# Two-step tunnelling through a trap: comments on the optimal position and the thickness law

An insulator of thickness $L$ separates a cathode at $x=0$ from an anode at $x=L$. Electrons cross it in two hops, cathode to trap and trap to anode. The quoted lines below rest on these premises:

- A trap holds at most one electron, and the traps act independently of each other.
- At the energy of the trap level the cathode states are full and the anode states are empty, so no hop runs backwards.
- The wave function decays as $e^{-\kappa d}$ over a distance $d$, with one constant $\kappa$ across the barrier. A hop over $d$ then has the mean waiting time $\tau_0e^{2\kappa d}$, with the same $\tau_0$ for both hops unless stated otherwise.
- $e$ is the elementary charge, and $J$ is the magnitude of the current density.

Hence $\tau_1=\tau_0e^{2\kappa x}$ for filling a trap at $x$, and $\tau_2=\tau_0e^{2\kappa(L-x)}$ for emptying it.

## Comment 1

> "A trap at $x$ carries the rate $1/(\tau_1+\tau_2)$."

**Problem.** Derive this rate from the occupation of the trap. Why is it not $1/\tau_1+1/\tau_2$?

**Solution.** Let $f$ be the mean occupation. An empty trap fills at the rate $1/\tau_1$ and a full one empties at the rate $1/\tau_2$:

$$\frac{df}{dt}=\frac{1-f}{\tau_1}-\frac{f}{\tau_2}.$$

In the steady state the right side vanishes, which gives

$$f=\frac{\tau_2}{\tau_1+\tau_2},\qquad r=\frac{f}{\tau_2}=\frac{1}{\tau_1+\tau_2}.$$

Each transferred electron needs one wait for filling and then one wait for emptying, so the times add. Rates would add if either hop alone carried an electron across. The slower hop sets a ceiling: $r$ is smaller than both $1/\tau_1$ and $1/\tau_2$.

## Comment 2

> "The rate is largest for a trap at $L/2$."

**Problem.** Moving a trap towards the cathode speeds up one hop and slows down the other. Show that the middle wins, and compare it with a trap at the cathode.

**Solution.** The product of the two times does not depend on position:

$$\tau_1\tau_2=\tau_0^2e^{2\kappa L}.$$

Two positive numbers with a fixed product have their smallest sum when they are equal. Equality $\tau_1=\tau_2$ means $x=L/2$.

The whole profile follows with $u=x-L/2$:

$$\tau_1+\tau_2=\tau_0e^{\kappa L}\left(e^{2\kappa u}+e^{-2\kappa u}\right)=2\tau_0e^{\kappa L}\cosh 2\kappa u,$$

$$r(u)=\frac{e^{-\kappa L}}{2\tau_0}\,\operatorname{sech}2\kappa u .$$

The peak is $r_{\max}=e^{-\kappa L}/(2\tau_0)$. A trap at $x=0$ has

$$r(x=0)=\frac{1}{\tau_0\left(1+e^{2\kappa L}\right)}<\frac{e^{-2\kappa L}}{\tau_0}.$$

Such a trap leaves the full thickness to the second hop and gains nothing in the exponent.

## Comment 3

> "Both hops have the same prefactor $\tau_0$."

**Problem.** Replace the prefactors by $\tau_a$ for filling and $\tau_b$ for emptying. Where is the best trap now, and does the thickness law change?

**Solution.** The product of the times is now $\tau_a\tau_be^{2\kappa L}$, again free of $x$. The optimum is still the point where the times are equal, $\tau_ae^{2\kappa x}=\tau_be^{2\kappa(L-x)}$:

$$x^*=\frac L2+\frac{1}{4\kappa}\ln\frac{\tau_b}{\tau_a}.$$

This point lies inside the barrier if $|\ln(\tau_b/\tau_a)|<2\kappa L$. The profile keeps its shape and moves as a whole:

$$r(x)=\frac{e^{-\kappa L}}{2\sqrt{\tau_a\tau_b}}\,\operatorname{sech}2\kappa(x-x^*).$$

If emptying is the slower process, $\tau_b>\tau_a$, the best trap sits nearer the anode, where the slow hop is shorter. The shift does not depend on $L$, and the peak still falls as $e^{-\kappa L}$.

Spin gives an example. Let an empty trap accept an electron of either spin, each at the prefactor rate $1/\tau_b$, and let a full trap release its one electron at the prefactor rate $1/\tau_b$. Then $\tau_a=\tau_b/2$, and the optimum moves by $\ln 2/(4\kappa)$ towards the anode.

## Comment 4

> "A uniform density $N$ gives $J=eN\pi e^{-\kappa L}/(4\kappa\tau_0)$."

**Problem.** Take equal prefactors again and let $N$ be the number of traps per volume. Find where $\pi$ comes from and what has been dropped.

**Solution.** A slice of thickness $du$ holds $N\,du$ traps per area, and each passes $r(u)$ electrons per time:

$$J=eN\int_{-L/2}^{L/2}r(u)\,du=\frac{eN e^{-\kappa L}}{2\tau_0}\int_{-L/2}^{L/2}\operatorname{sech}2\kappa u\,du .$$

The antiderivative comes from

$$\frac{d}{du}\arctan(\sinh2\kappa u)=\frac{2\kappa\cosh2\kappa u}{1+\sinh^22\kappa u}=2\kappa\operatorname{sech}2\kappa u .$$

The two limits contribute equally, so

$$J=\frac{eN}{2\kappa\tau_0}\,e^{-\kappa L}\arctan(\sinh\kappa L).$$

For $\kappa L\to\infty$ the arctangent tends to $\pi/2$, and the quoted line appears:

$$J_\infty=\frac{\pi eN}{4\kappa\tau_0}\,e^{-\kappa L}.$$

The dropped part follows from $\arctan(\sinh y)=\pi/2-2\arctan e^{-y}$:

$$\frac{J}{J_\infty}=1-\frac4\pi\arctan e^{-\kappa L}.$$

The limit can also be read as $J_\infty=eNw\,r_{\max}$ with $w=\pi/(2\kappa)$. The current is that of a layer of thickness $w$ in which every trap works at the peak rate.

## Comment 5

> "The prefactor contains no $L$."

**Problem.** A thicker film holds more traps per area, yet $J_\infty$ has no factor $L$ in front. Find the width $h$ of the central layer that carries half the current.

**Solution.** The integral of Comment 4, taken from $-h/2$ to $h/2$, is $\arctan(\sinh\kappa h)/\kappa$. Half the current therefore requires

$$\arctan(\sinh\kappa h)=\tfrac12\arctan(\sinh\kappa L).$$

Write $\theta=\arctan(\sinh\kappa L)$. Then $\cos\theta=\operatorname{sech}\kappa L$ and $\sin\theta=\tanh\kappa L$, so

$$\tan\frac\theta2=\frac{\sin\theta}{1+\cos\theta}=\frac{\sinh\kappa L}{\cosh\kappa L+1}=\tanh\frac{\kappa L}{2}.$$

Taking the tangent of the condition gives

$$h=\frac1\kappa\operatorname{arsinh}\left(\tanh\frac{\kappa L}{2}\right)\;\longrightarrow\;\frac{\operatorname{arsinh}1}{\kappa}\quad(\kappa L\to\infty).$$

The width saturates. The number of traps per area in this layer, $Nh$, therefore tends to a constant for large $\kappa L$, and no factor $L$ appears.

## Comment 6

> "The decay exponent is half that of direct tunnelling."

**Problem.** Let the direct current at the same energy be $J_d=J_0e^{-2\kappa L}$, with $J_0$ independent of $L$. Compare the slopes, explain the factor of two, and find the thickness $L_c$ above which the traps carry more.

**Solution.** From the finite-thickness formula of Comment 4,

$$-\frac{d\ln J}{dL}=\kappa\left[1-\frac{\operatorname{sech}\kappa L}{\arctan(\sinh\kappa L)}\right]\;\longrightarrow\;\kappa ,$$

while $-d\ln J_d/dL=2\kappa$.

The best trap splits the barrier into halves, and each half costs a factor $e^{-\kappa L}$ in rate. In direct tunnelling both halves belong to one attempt, and the factors multiply to $e^{-2\kappa L}$. On the trap the electron waits between the hops, and the times add to $2\tau_0e^{\kappa L}$.

The factor matters when a slope is turned into an energy. For an electron of effective mass $m^*$ at a depth $E_t$ below the conduction band edge, a parabolic band gives $E_t=\hbar^2\kappa^2/(2m^*)$. If the trap-assisted slope $\kappa$ is misread as a direct slope $2\kappa'$, then $\kappa'=\kappa/2$, and the inferred depth is $E_t/4$.

Setting $J_\infty=J_d$ gives the crossover in the limit of large $\kappa L_c$:

$$L_c=\frac1\kappa\ln\frac{4\kappa\tau_0J_0}{\pi eN}.$$

For thicker barriers $J_\infty/J_d=e^{\kappa(L-L_c)}$ exceeds one.

## Comment 7

> "Apply this to an Al₂O₃ barrier of 3 nm."

**Problem.** Treat the barrier as corundum with the compiled lattice constants $a=$ 4.7589 Å and $c=$ 12.991 Å (F. Lallet, 2009). The model needs further parameters, all assumed:

- effective mass $m^*=$ 0.4 electron masses and trap depth $E_t=$ 2 eV
- $\tau_0=$ 10⁻¹³ s
- 0.0025 traps per hexagonal cell
- direct prefactor $J_0=$ 10¹⁰ A/cm²

Find the current density and decide which path dominates.

**Solution.** The hexagonal cell has the volume $\frac{\sqrt3}{2}a^2c$, which is 0.255 nm³. The trap density is therefore $N=$ 9.81 × 10¹⁸ cm⁻³. The decay constant is

$$\kappa=\frac{\sqrt{2m^*E_t}}{\hbar},$$

or 4.58 nm⁻¹, so that $\kappa L=$ 13.7. The earlier formulas then give:

| Quantity | Value |
|---|---|
| rate of a trap at $L/2$ | 5.36 × 10⁶ s⁻¹ |
| rate of a trap at the cathode | 11.5 s⁻¹ |
| equivalent layer $w$ | 0.343 nm |
| central layer $h$ with half the current | 0.192 nm |
| trap-assisted current density $J$ | 0.289 A/cm² |
| direct current density $J_d$ | 0.0115 A/cm² |
| crossover thickness $L_c$ | 2.30 nm |

The limit $J_\infty$ exceeds $J$ by a fraction of 1.4 × 10⁻⁶, so the short formula serves here. The barrier is thicker than $L_c$, and in this model the traps carry 25.2 times the direct current.

At what thickness do the traps take over from direct tunnelling? The plot shows $J$ and $J_d$ against $L$ on a logarithmic current scale, with $m^*=$ 0.4 electron masses, $E_t=$ 2 eV, $\tau_0=$ 10⁻¹³ s, $N=$ 9.81 × 10¹⁸ cm⁻³ and $J_0=$ 10¹⁰ A/cm² held fixed. The direct current falls about twice as steeply, and the curves cross at $L_c=$ 2.30 nm, beyond which the trap-assisted current is the larger.

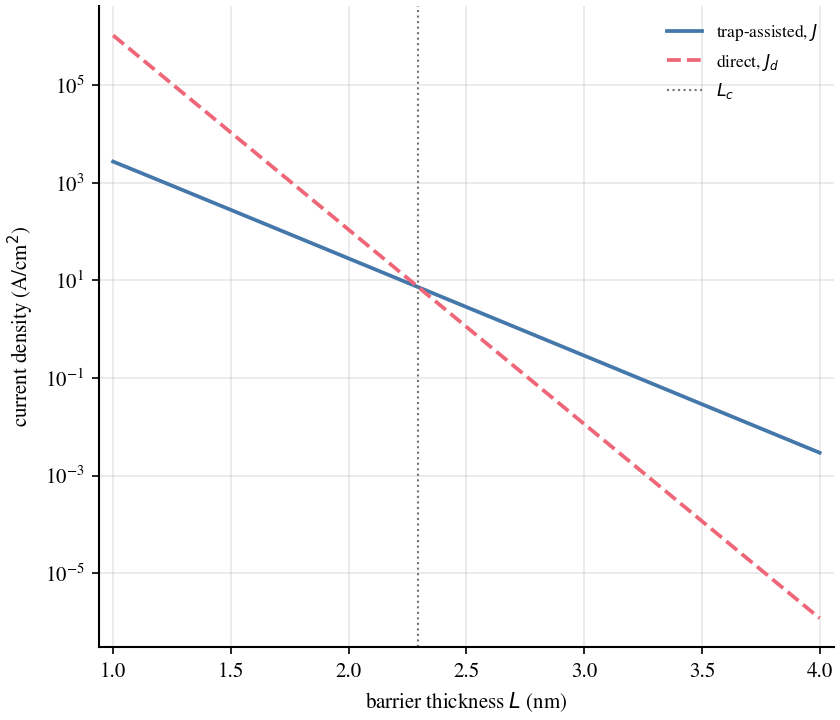

A tenfold drop of the trap-assisted current takes 0.502 nm of added oxide. For direct tunnelling it takes half of that, 0.251 nm. The spin shift of Comment 3 would move the best trap by 0.0378 nm.

## Comment 8

> "The density $N$ is uniform."

**Problem.** Cut the same barrier into square memory cells of side 50 nm. Let the traps be placed independently at random with mean density $N$. How much does the current vary from cell to cell?

**Solution.** With the cell area $A$, a slice $du$ holds a Poisson-distributed number of traps whose mean and variance are both $NA\,du$. Different slices are independent, so the cell current $I$ has

$$\langle I\rangle=eNA\int r\,du,\qquad \sigma_I^2=e^2NA\int r^2\,du .$$

The second integral needs

$$\int_{-L/2}^{L/2}\operatorname{sech}^22\kappa u\,du=\frac{\tanh\kappa L}{\kappa}.$$

Dividing by the mean gives

$$\frac{\sigma_I}{\langle I\rangle}=\frac{1}{\arctan(\sinh\kappa L)}\sqrt{\frac{\kappa\tanh\kappa L}{NA}}\;\longrightarrow\;\frac2\pi\sqrt{\frac{\kappa}{NA}} .$$

The mean cell current is 7.21 pA. It equals that of $NAw=$ 8.41 traps at the peak rate. The relative standard deviation is 27.5 percent. It falls as $1/\sqrt A$, so doubling the side of the cell halves it. The thickness law thus describes the mean over many cells, while a single cell depends on where its few central traps happen to lie.